Take a chain with hopping $t$ and a quasiperiodic potential of amplitude $3t$, and beside it its dual, with hopping $1.5t$ and amplitude $2t$. Fourier transformation turns one into the other, so they share the same energy levels $E_j$. For both, the exponential growth rate $\gamma$ of a solution at energy $E$ is the average of $\ln|E-E_j|$, with energies measured in the chain's own hopping. Here 34 levels of a periodic approximant stand in for the infinite spectrum.

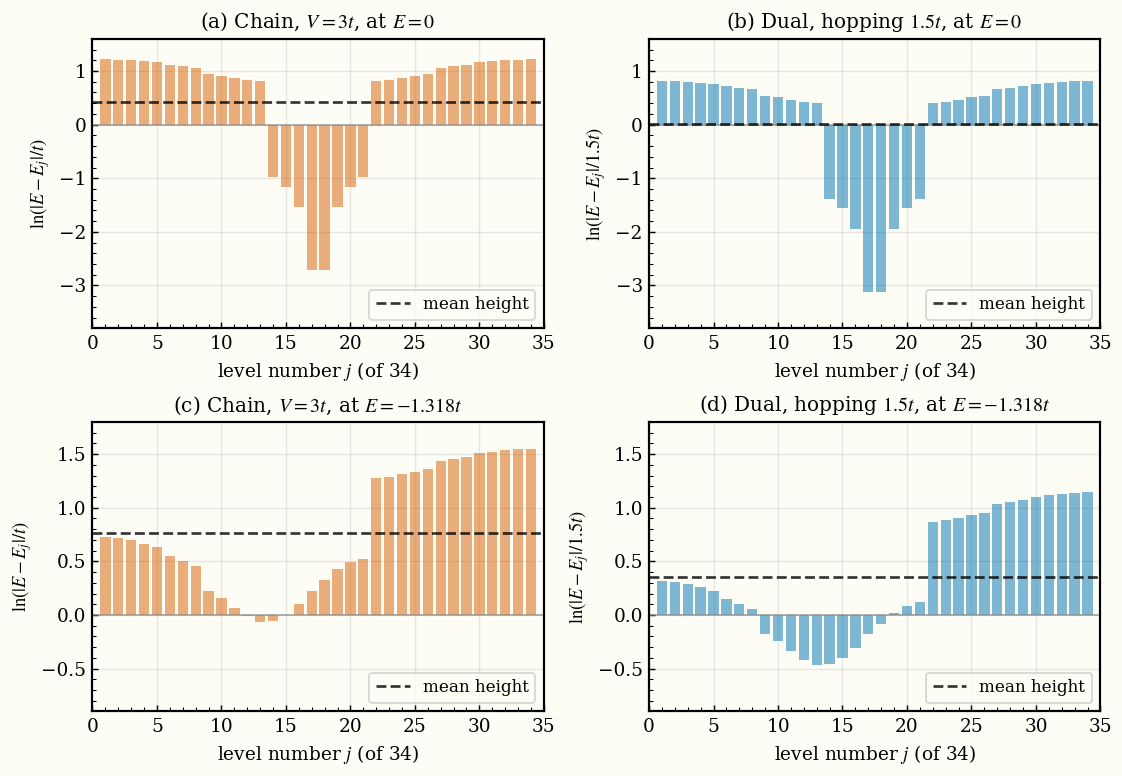

What carries over is the profile. Follow any bar from left to right along a row: it sinks by $\ln 1.5\approx0.41$, and so does the dashed mean.

What changes is the balance about zero. At $E=0$, inside the spectrum, the eight downward bars in (b) almost exactly offset the other twenty-six. In (a) the same eight levels fall short, and the surplus is the inverse localization length.

In the bottom row $E$ lies in a gap. With no level close by, the deep bars are gone and even the dual has a clearly positive mean, though its eigenstates are extended. Yet the step between the dashed lines is the one you found above. Since no growth rate can be negative, that step is the least $\gamma$ the first chain can have at any energy.